Rotational diffusion on SO(3): from Wigner matrices to dielectric and NMR correlation times

Conventions

The orientation of a rigid molecule is the active rotation R = Rz(α)Ry(β)Rz(γ) that carries the laboratory axes into the body axes. A vector with body components u has laboratory components Ru, and a further turn about a body axis multiplies R from the right. The invariant measure is dR = sin β dα dβ dγ, with total volume 8π².

For l = 0, 1, 2, … let Jx, Jy, Jz be the dimensionless angular momentum matrices of size 2l+1. The Wigner matrix of a turn by the angle ω about the unit axis n is 𝒟^l = exp(−iω n·J). These matrices are unitary, obey 𝒟^l(R₁R₂) = 𝒟^l(R₁)𝒟^l(R₂), and have the elements

  𝒟^l_mk(R) = exp(−imα) d^l_mk(β) exp(−ikγ),

with 𝒟^l_00 = P_l(cos β), the Legendre polynomial. By the Peter–Weyl theorem the elements form a complete orthogonal set on SO(3), each with squared norm 8π²/(2l+1). Below, ω and φ are rotation angles and Ω is an angular frequency.

Problem 1. The diffusion operator

In a time dt the molecule turns through small angles ε_a about its body axes a = x, y, z. The angles are independent of the orientation and of earlier steps. They have zero mean and ⟨ε_a ε_b⟩ = 2D_a δ_ab dt, and their higher moments vanish faster than dt. Find the equation for the orientational probability density W(R,t), and the action of its operator on 𝒟^l.

Solution. Define X_a f(R) as the derivative of f(R R_a(ε)) with respect to ε at ε = 0, where R_a(ε) is the turn by ε about axis a. One step changes a smooth function f by

  Σ_a ε_a X_a f + ½ Σ_ab ε_a ε_b X_a X_b f + …

Averaging over the step gives d⟨f⟩/dt = ⟨Σ_a D_a X_a² f⟩. Because dR is invariant, X_a changes sign under integration by parts. Two such integrations move X_a² from f to W, so

  ∂W/∂t = −ΓW,  Γ = −Σ_a D_a X_a².  (1)

The product rule for Wigner matrices gives X_a 𝒟^l = −i 𝒟^l J_a, and therefore

  Γ𝒟^l(R) = 𝒟^l(R) H_l,  H_l = D_x Jx² + D_y Jy² + D_z Jz².  (2)

The differential operator has become a finite matrix for each l. It multiplies from the right, so it acts on the body index k and leaves the laboratory index m unchanged.

Problem 2. Axial diffusion

Take D_x = D_y = D⊥ and D_z = D∥, both positive. Find the decay rates and the propagator G(R,t|R₀), the density at time t for a molecule that starts at R₀.

Solution. Since Jx² + Jy² = l(l+1) − Jz², the matrix H_l is diagonal. Each 𝒟^l_mk is thus an eigenfunction of Γ, with decay rate

  λ_lk = l(l+1)D⊥ + k²(D∥ − D⊥).  (3)

Completeness expands the initial density as

  δ(R,R₀) = Σ_l [(2l+1)/(8π²)] Σ_mk 𝒟^l_mk(R₀)* 𝒟^l_mk(R).

Each term decays at its own rate. With the relative rotation Q = R₀⁻¹R, unitarity turns the sum over m into 𝒟^l_kk(Q), and

  G(R,t|R₀) = Σ_l [(2l+1)/(8π²)] Σ_k exp(−λ_lk t) 𝒟^l_kk(Q).  (4)

The l = 0 term is constant and the others integrate to zero, so G stays normalised. For l ≥ 1 the rate λ_lk = [l(l+1) − k²]D⊥ + k²D∥ is positive, so G tends to the uniform density 1/(8π²).

Problem 3. The isotropic propagator

Set D⊥ = D∥ = D_r and s = D_r t. Express G through the rotation angle ω of Q, with 0 ≤ ω ≤ π. Find the probability density of ω and the short-time form of G.

Solution. The rates no longer depend on k, so the sum over k in (4) is the trace of 𝒟^l(Q), called the character. A trace is unchanged when the rotation axis is turned onto z, which gives

  χ^l(ω) = Σ_k exp(−ikω) = sin[(l+½)ω]/sin(ω/2).

The propagator is

  G = [1/(8π²)] Σ_l (2l+1) exp[−l(l+1)D_r t] χ^l(ω).  (5)

The invariant measure is uniform on the sphere of unit quaternions, where ω/2 is the polar angle. The volume of the shell between ω and ω + dω is therefore proportional to sin²(ω/2) dω, and the total 8π² fixes it as 16π sin²(ω/2) dω. The density of ω is

  p(ω,t) = (2/π) sin(ω/2) Σ_l (2l+1) exp[−l(l+1)s] sin[(l+½)ω].

For short times put x = l + ½, so that l(l+1) = x² − ¼. The sum in p equals −exp(s/4) times the ω-derivative of Σ_x exp(−sx² + ixω), where x now runs over all positive and negative half-odd integers. Poisson summation turns this last sum into √(π/s) Σ_n (−1)ⁿ exp[−(ω+2πn)²/(4s)], over all integers n. Differentiating,

  G = (4πs)^(−3/2) [exp(s/4)/(2 sin(ω/2))] Σ_n (−1)ⁿ (ω+2πn) exp[−(ω+2πn)²/(4s)].

As s → 0 at fixed ω/√s, the terms with n ≠ 0 vanish exponentially and G approaches (4πs)^(−3/2) exp[−ω²/(4s)]. This is a Gaussian in the rotation vector with variance 2D_r t per component, as the steps of Problem 1 require.

Problem 4. Correlation times of a body-fixed vector

A body-fixed unit vector u makes the angle θ with the body z axis. Define

  C_l(t) = ⟨P_l(R₀u·Ru)⟩,  τ_l = ∫₀^∞ C_l(t) dt.

Find τ₁ and τ₂ for axial and for isotropic diffusion.

Solution. The relative rotation Q starts at the identity and takes the same steps as R. By (2), d⟨𝒟^l(Q)⟩/dt = −⟨𝒟^l(Q)⟩H_l, so ⟨𝒟^l(Q)⟩ = exp(−H_l t).

Let S be a rotation that carries the z axis into u. The argument of P_l is u·Qu, the cosine of the Euler angle β of S⁻¹QS. Hence P_l(u·Qu) = 𝒟^l_00(S⁻¹QS). Expanding the product and averaging gives

  C_l(t) = Σ_k [d^l_k0(θ)]² exp(−λ_lk t).  (6)

For l = 1 the weights are cos²θ for k = 0 and ½ sin²θ for each of k = ±1. For l = 2 they are ¼(3cos²θ − 1)² for k = 0, (3/2) sin²θ cos²θ for each of k = ±1, and (3/8) sin⁴θ for each of k = ±2. Integration over time gives

  τ₁ = cos²θ/(2D⊥) + sin²θ/(D⊥ + D∥),  (7)

  τ₂ = (3cos²θ − 1)²/(24D⊥) + 3 sin²θ cos²θ/(5D⊥ + D∥) + 3 sin⁴θ/[8(D⊥ + 2D∥)].  (8)

The weights add up to 1 by unitarity. For isotropic diffusion, therefore, C_l = exp[−l(l+1)D_r t] for every u, and

  τ₁ = 1/(2D_r),  τ₂ = 1/(6D_r),  τ₁/τ₂ = 3.  (9)

For axial diffusion the ratio is also 3 when both times refer to a vector along the symmetry axis, θ = 0.

Problem 5. Finite jumps

Replace the small steps by instantaneous turns through a fixed angle φ, with 0 < φ ≤ π. They occur as a Poisson process of rate ν, about independent, uniformly distributed axes. Find τ₁/τ₂.

Solution. Let A_l be the average of 𝒟^l over the axis of one jump. It commutes with every Wigner matrix of rank l, so by Schur's lemma it is a multiple of the unit matrix. Its trace is χ^l(φ), so the multiple is χ^l(φ)/(2l+1). From d⟨𝒟^l⟩/dt = −ν⟨𝒟^l⟩(1 − A_l) and the argument of Problem 4, C_l is a single exponential, the same for every u, with

  1/τ_l = ν[1 − χ^l(φ)/(2l+1)].

Inserting χ¹ = 1 + 2cos φ and χ² = 1 + 2cos φ + 2cos 2φ gives

  1/τ₁ = (2ν/3)(1 − cos φ),
  1/τ₂ = (2ν/5)(1 − cos φ)(3 + 2cos φ),
  τ₁/τ₂ = (3/5)(3 + 2cos φ).  (10)

The ratio falls from 3 at φ → 0 to 3/5 at φ = π. The limit φ → 0 at fixed νφ² = 6D_r recovers (9).

Problem 6. From correlation functions to signals

Consider an isotropic liquid of molecules that each carry an electric dipole and two protons.

(a) The dipoles respond classically, linearly and independently to a local field, with static susceptibility κ₀ and C₁ = exp(−t/τ₁). Assume the local field E + gP/(ε₀κ₀), where E is the macroscopic field, P the polarisation and g a model parameter with 0 ≤ g < 1. Find the frequency of maximum dielectric loss.

(b) The protons relax through their mutual dipolar coupling alone. Relate their longitudinal relaxation time T₁ to τ₂.

Solution. (a) For fields proportional to exp(iΩt), the fluctuation–dissipation theorem gives the susceptibility to the local field as

  κ₀[1 − iΩ ∫₀^∞ C₁(t) exp(−iΩt) dt] = κ₀/(1 + iΩτ₁).

Thus P(1 + iΩτ₁) = ε₀κ₀E + gP, or

  P/(ε₀E) = [κ₀/(1 − g)]/(1 + iΩτ_D),  τ_D = τ₁/(1 − g).  (11)

The loss, minus the imaginary part, is proportional to Ωτ_D/(1 + Ω²τ_D²) and peaks at Ω = 1/τ_D.

(b) The dipolar coupling is a rank-2 tensor along the proton–proton vector. Its strength is b = μ₀γ_p²ħ/(4πr³), with γ_p the proton gyromagnetic ratio and r the separation. Let t_max be the longest decay time in C₂ of this vector and Ω₀ the Larmor angular frequency. For b t_max ≪ 1 and ħΩ₀ ≪ k_BT, the Bloembergen–Purcell–Pound formula for two like spins ½ reads

  1/T₁ = (3/10) b² [j(Ω₀) + 4j(2Ω₀)],  j(Ω) = ∫₀^∞ C₂(t) cos Ωt dt.

A component of C₂ with weight w ≥ 0 and decay time t′ contributes wt′/(1 + Ω²t′²) to j. Hence j lies between τ₂(1 − Ω²t_max²) and τ₂, and

  1/T₁ = (3/2) b²τ₂,  (12)

with a relative error of at most (2Ω₀t_max)².

Problem 7. Dielectric and NMR times of a model of liquid water

Assume a rigid H–O–H molecule with its dipole along the bisector, taken as the body z axis, and its proton–proton vector perpendicular to z. Assume b = 2 × 10⁵ s⁻¹ and the premises of Problem 6. The Larmor frequency is 100 MHz, and a made-up dielectric reading puts the loss peak at 20 GHz. All results below belong to this model.

(a) Predict T₁ for isotropic diffusion with g = 0.

(b) Take two alternative made-up readings, T₁ = 5 s (case A) and T₁ = 8 s (case B). Which of axial diffusion about z, finite jumps and a local field can account for each, when introduced one at a time?

Solution. The loss peak gives τ_D = 7.96 ps. For axial diffusion, λ_2k ≥ 2D⊥ = 1/τ₁. For jumps, (10) gives τ₂ ≤ 5τ₁/3. Since τ₁ ≤ τ_D, all the variants have t_max ≤ 5τ_D/3. Then b t_max is at most 2.7 × 10⁻⁶, and the relative error of (12) is at most 2.8 × 10⁻⁴.

(a) Here τ₁ = τ_D. Equation (9) gives D_r = 62.8 ns⁻¹ and τ₂ = 2.65 ps, and (12) gives T₁ = 6.28 s.

(b) Define q = τ_D/τ₂, with τ₂ the time of the proton–proton vector obtained from (12):

  Case A: τ₂ = 3.33 ps, q = 2.39.
  Case B: τ₂ = 2.08 ps, q = 3.82.

Axial diffusion. The two signals follow different vectors, so (7) is needed at θ = 0 and (8) at θ = π/2. With ρ = D∥/D⊥,

  τ₁ = 1/(2D⊥),  τ₂ = (5 + ρ)/[12D⊥(1 + 2ρ)],  q = 6(1 + 2ρ)/(5 + ρ).

As ρ runs from 0 to ∞, q rises from 6/5 to 12. The inverse, ρ = (5q − 6)/(12 − q), gives ρ = 0.618 in case A and ρ = 1.60 in case B.

Finite jumps. Equation (10) requires q < 3, which excludes case B. In case A, cos φ = (5q − 9)/6 gives φ = 60.7°.

Local field. Equations (9) and (11) give q = 3/(1 − g) ≥ 3, which excludes case A. In case B, g = 1 − 3/q = 0.215.

Each pair of readings thus fits two mechanisms. The rank-2 time of the dipole axis separates them. Axial diffusion makes it τ_D/3 = 2.65 ps in both cases. The other two mechanisms are isotropic and make it equal to the proton–proton time, 3.33 ps in case A and 2.08 ps in case B.

The ratio q = τ_D/τ₂ is plotted for each mechanism alone against a parameter ξ, which stands for ρ/(1 + ρ) in axial diffusion, φ/π for jumps and g for the local field. Jumps only lower q from 3 and a local field only raises it, while axial diffusion passes through 3 at ξ = 1/2, where D∥ = D⊥. The levels q = 2.39 of case A and q = 3.82 of case B therefore each cross two of the three curves.

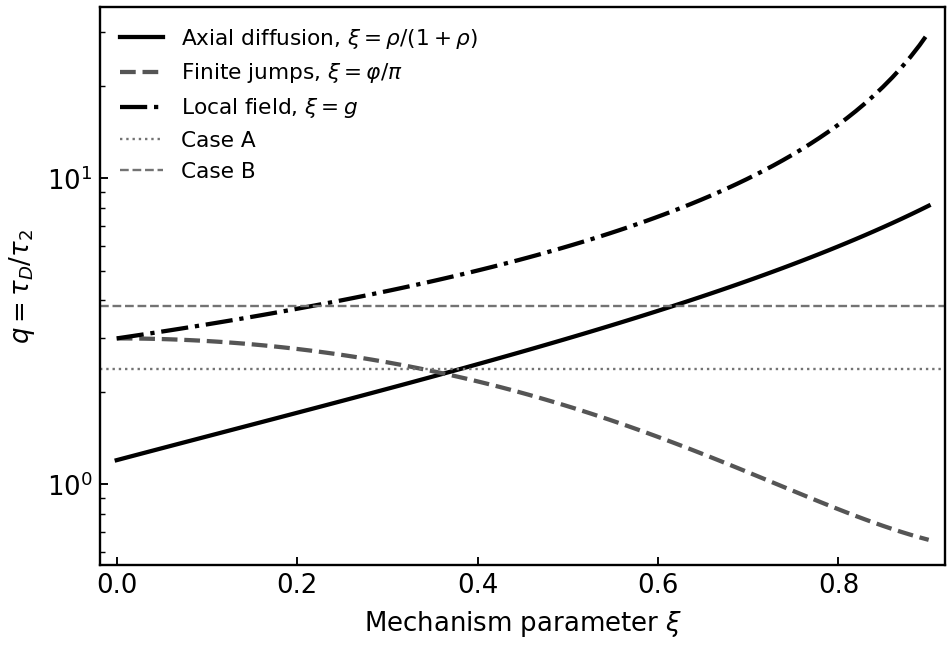

Jumps and a local field together give q = 3(3 + 2cos φ)/[5(1 − g)], which equals 3 whenever g = (2/5)(1 − cos φ). Isotropic diffusion with g = 0 therefore implies that the dielectric time is three times the NMR time, but a ratio of 3 does not imply isotropic diffusion.